\section*{False step height between a metal pad and thick glass}

\subsection*{1. The claim and its premises}

A metal pad lies flush with the surface of a thick glass plate. An interferometric height map, read as if both materials reflected with the same phase, shows a step between them. With the metal's complex index written as $N=n+ik$ and $n^2+k^2>1$, the metal appears lower than the glass by
\begin{equation}
d=\frac{\lambda}{4\pi}\arctan\frac{2k}{n^2+k^2-1}.
\label{eq:claim}
\end{equation}
The derivation rests on these premises.

\begin{enumerate}
\item Light of a single vacuum wavelength $\lambda$ arrives at normal incidence as a plane wave, through air of index 1. Its wavenumber is $q=2\pi/\lambda$.
\item Fields vary in time as $e^{-i\omega t}$. An absorbing material then has $N=n+ik$ with $n>0$ and $k>0$.
\item The glass has a real index $n_g>1$. Both materials have the permeability of vacuum.
\item No light from beneath either surface returns to the detector: the metal is opaque and the glass is thick.
\item Each detector pixel receives light from one material, with a flat and clean surface.
\end{enumerate}

The $z$ axis points upward, from the sample to the instrument. A surface at height $H$ therefore lies higher when $H$ is larger.

\subsection*{2. The reflected wave from a surface at height $H$}

Take an incident wave of unit amplitude. It travels downward, so its spatial part is $e^{-iqz}$. The reflected wave is $A\,e^{iqz}$. By premise 4, the material carries one wave, which travels downward:
\begin{equation}
E(z)=
\begin{cases}
e^{-iqz}+A\,e^{iqz}, & z>H,\\
T\,e^{-iqN(z-H)}, & z<H.
\end{cases}
\end{equation}
In the metal the modulus of the lower wave is $|T|e^{qk(z-H)}$, which decays with depth because $k>0$. This fixes the sign of $k$ for the chosen time dependence.

\textbf{Predict the next step.} Two amplitudes, $A$ and $T$, are unknown. Which two conditions determine them?

The tangential electric field is continuous at $z=H$. The tangential magnetic field is continuous too, and by Faraday's law with equal permeabilities it is proportional to $dE/dz$ with the same factor on both sides. Hence $E$ and $dE/dz$ are continuous. After division of the second condition by $-iq$,
\begin{equation}
e^{-iqH}+A\,e^{iqH}=T,\qquad
e^{-iqH}-A\,e^{iqH}=N\,T.
\end{equation}
Substituting the first equation into the second eliminates $T$:
\begin{equation}
(1-N)\,e^{-iqH}=(1+N)\,A\,e^{iqH}.
\end{equation}
Therefore
\begin{equation}
A=r\,e^{-2iqH},\qquad r=\frac{1-N}{1+N}.
\label{eq:A}
\end{equation}
The phase of the reflected wave has two parts: $\arg r$, set by the material, and $-2qH$, set by the height. Lowering the surface increases the phase.

\subsection*{3. What the instrument reads}

The object field at a pixel is $O=CA$, where the factor $C$ is the same for both materials. A reference field $b\,e^{i(\alpha+\psi)}$ is added, with $b>0$, a fixed phase $\alpha$ and an adjustable phase $\psi$. With $\Phi=\arg O-\alpha$, the intensity is
\begin{equation}
I(\psi)=|O|^2+b^2+2b|O|\cos(\Phi-\psi).
\end{equation}
Record four frames, at $\psi=0,\ \pi/2,\ \pi,\ 3\pi/2$. Their differences are
\begin{equation}
I(0)-I(\pi)=4b|O|\cos\Phi,\qquad
I(\pi/2)-I(3\pi/2)=4b|O|\sin\Phi.
\end{equation}
Together they give $\Phi$ up to a multiple of $2\pi$, whatever the brightness of the material, provided $|O|>0$.

Let the subscripts $m$ and $g$ denote metal and glass. The common phases cancel in the difference:
\begin{equation}
\Phi_m-\Phi_g=\arg\frac{r_m}{r_g}-2q\,(H_m-H_g).
\label{eq:diff}
\end{equation}
The height map takes this difference in the interval $(-\pi,\pi]$ and attributes all of it to height. Its reading is
\begin{equation}
S=-\frac{\Phi_m-\Phi_g}{2q}.
\label{eq:reading}
\end{equation}

\textbf{Predict the next step.} Suppose the surfaces are flush and $\arg(r_m/r_g)$ is positive. Does the metal read high or low?

It reads low. With $H_m=H_g$, a positive phase difference makes $S$ negative. The size of the false step now depends on the two reflection phases.

\subsection*{4. The two reflection phases}

For the glass, equation~\eqref{eq:A} gives
\begin{equation}
r_g=-\frac{n_g-1}{n_g+1}.
\end{equation}
This is real and negative because $n_g>1$. The value of $n_g$ changes the brightness of the glass but leaves its reflection phase at $\pi$.

For the metal, multiply numerator and denominator by the complex conjugate of the denominator:
\begin{equation}
r_m=\frac{(1-n-ik)(1+n-ik)}{(1+n)^2+k^2}.
\end{equation}
The real part of the numerator is $1-n^2-k^2$. The imaginary part is $-k(1-n)-k(1+n)=-2k$. Hence
\begin{equation}
r_m=-\frac{n^2+k^2-1+2ik}{(1+n)^2+k^2}.
\label{eq:rm}
\end{equation}

\textbf{Predict the next step.} Where does the condition $n^2+k^2>1$ enter?

Dividing $r_m$ by the negative number $r_g$ removes the minus sign. The ratio is a positive number times $n^2+k^2-1+2ik$. Under the stated condition both parts of this complex number are positive, so it lies in the first quadrant and its argument is the principal arctangent:
\begin{equation}
\delta=\arg\frac{r_m}{r_g}=\arctan\frac{2k}{n^2+k^2-1},
\qquad 0<\delta<\frac{\pi}{2}.
\label{eq:delta}
\end{equation}
If $n^2+k^2<1$, the number lies in the second quadrant, and $\pi$ must be added to the principal arctangent.

\subsection*{5. The false step}

For flush surfaces, equation~\eqref{eq:diff} gives $\Phi_m-\Phi_g=\delta$. This already lies in $(-\pi,\pi]$, so no multiple of $2\pi$ is added. Equation~\eqref{eq:reading} becomes
\begin{equation}
S=-\frac{\delta}{2q}=-\frac{\lambda}{4\pi}\arctan\frac{2k}{n^2+k^2-1}=-d.
\end{equation}
The minus sign means that the metal appears lower, which proves equation~\eqref{eq:claim}. Since $\delta<\pi/2$, the false depth satisfies $d<\lambda/8$.

For a true step $H_m-H_g$, the same equations give
\begin{equation}
S=(H_m-H_g)-d,
\label{eq:correction}
\end{equation}
provided $\delta-2q(H_m-H_g)$ lies in $(-\pi,\pi]$. The true step is then recovered by adding $d$ to the reading.

\textbf{Check the sign yourself.} What happens if the time dependence is written as $e^{+i\omega t}$?

Every complex amplitude is replaced by its conjugate. The material phase difference becomes $-\delta$, and the height term becomes $+2q(H_m-H_g)$. The reading is now the phase difference divided by $+2q$, which again gives $-d$ for flush surfaces. The result does not depend on the convention.

\subsection*{6. Does a larger $k$ deepen the false step?}

\textbf{Make a prediction before differentiating.} Hold $n$ fixed and increase $k$.

The arctangent is an increasing function, so the sign of the change follows from its argument:
\begin{equation}
\frac{\partial}{\partial k}\,\frac{2k}{n^2+k^2-1}
=\frac{2\,(n^2-1-k^2)}{(n^2+k^2-1)^2}.
\end{equation}
For $n\le 1$ the derivative is negative throughout the permitted range, and a larger $k$ makes the false step shallower. For $n>1$ the false step deepens until $k=\sqrt{n^2-1}$ and becomes shallower beyond that value. In both cases $\delta\to0$ as $k\to\infty$: the metal's reflection phase approaches that of the glass.

How does the false depth change with $k$ when $n$ is held fixed? The plot shows $d/\lambda$ for $n=1$, 2 and 3, with vertical lines at $k=\sqrt{n^2-1}$ for $n=2$ and $n=3$. The curve for $n=1$ falls throughout, while the other two rise to a maximum at their marked values and then fall.

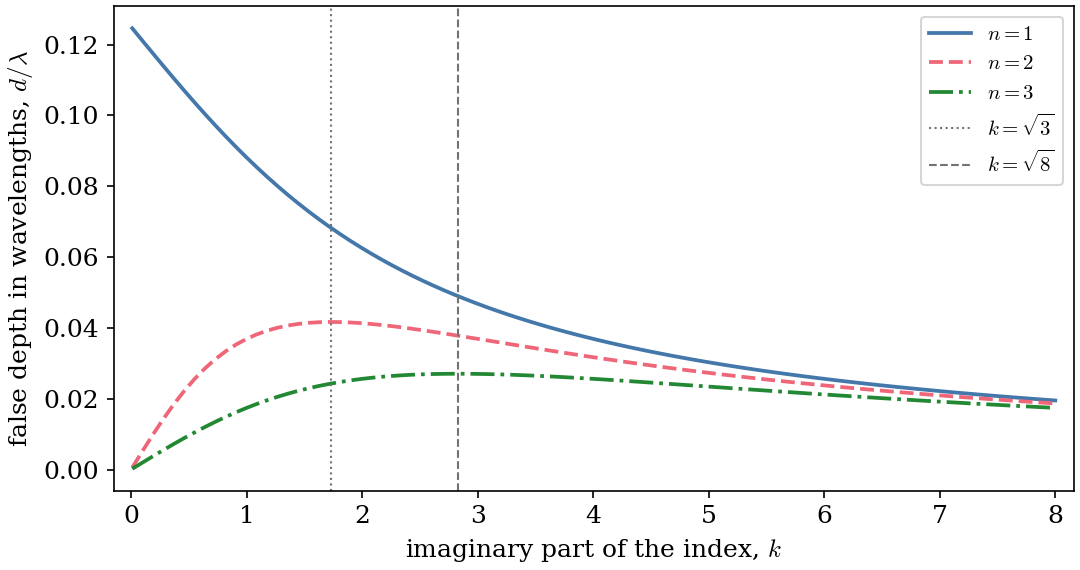

\subsection*{7. Numerical illustration}

Consider a model metal pad flush with thick glass at $\lambda=633$ nm. The metal has assumed constants $n=0.3$ and $k=3.4$, and the glass has an assumed index $n_g=1.5$. The results below belong to this model.

The condition for equation~\eqref{eq:delta} holds, since $n^2+k^2-1=10.65$ is positive. With $2k=6.8$,
\begin{equation}
\delta=\arctan\frac{6.8}{10.65}=0.568\ \text{rad}.
\end{equation}

\textbf{Predict the reading, including its sign.}

The false depth is
\begin{equation}
d=\frac{633\ \text{nm}}{4\pi}\times 0.568=28.6\ \text{nm}.
\end{equation}
The map therefore reads $S=-28.6$ nm for a pad that is truly flush. By equation~\eqref{eq:correction}, a pad standing 28.6 nm above the glass would read as flush.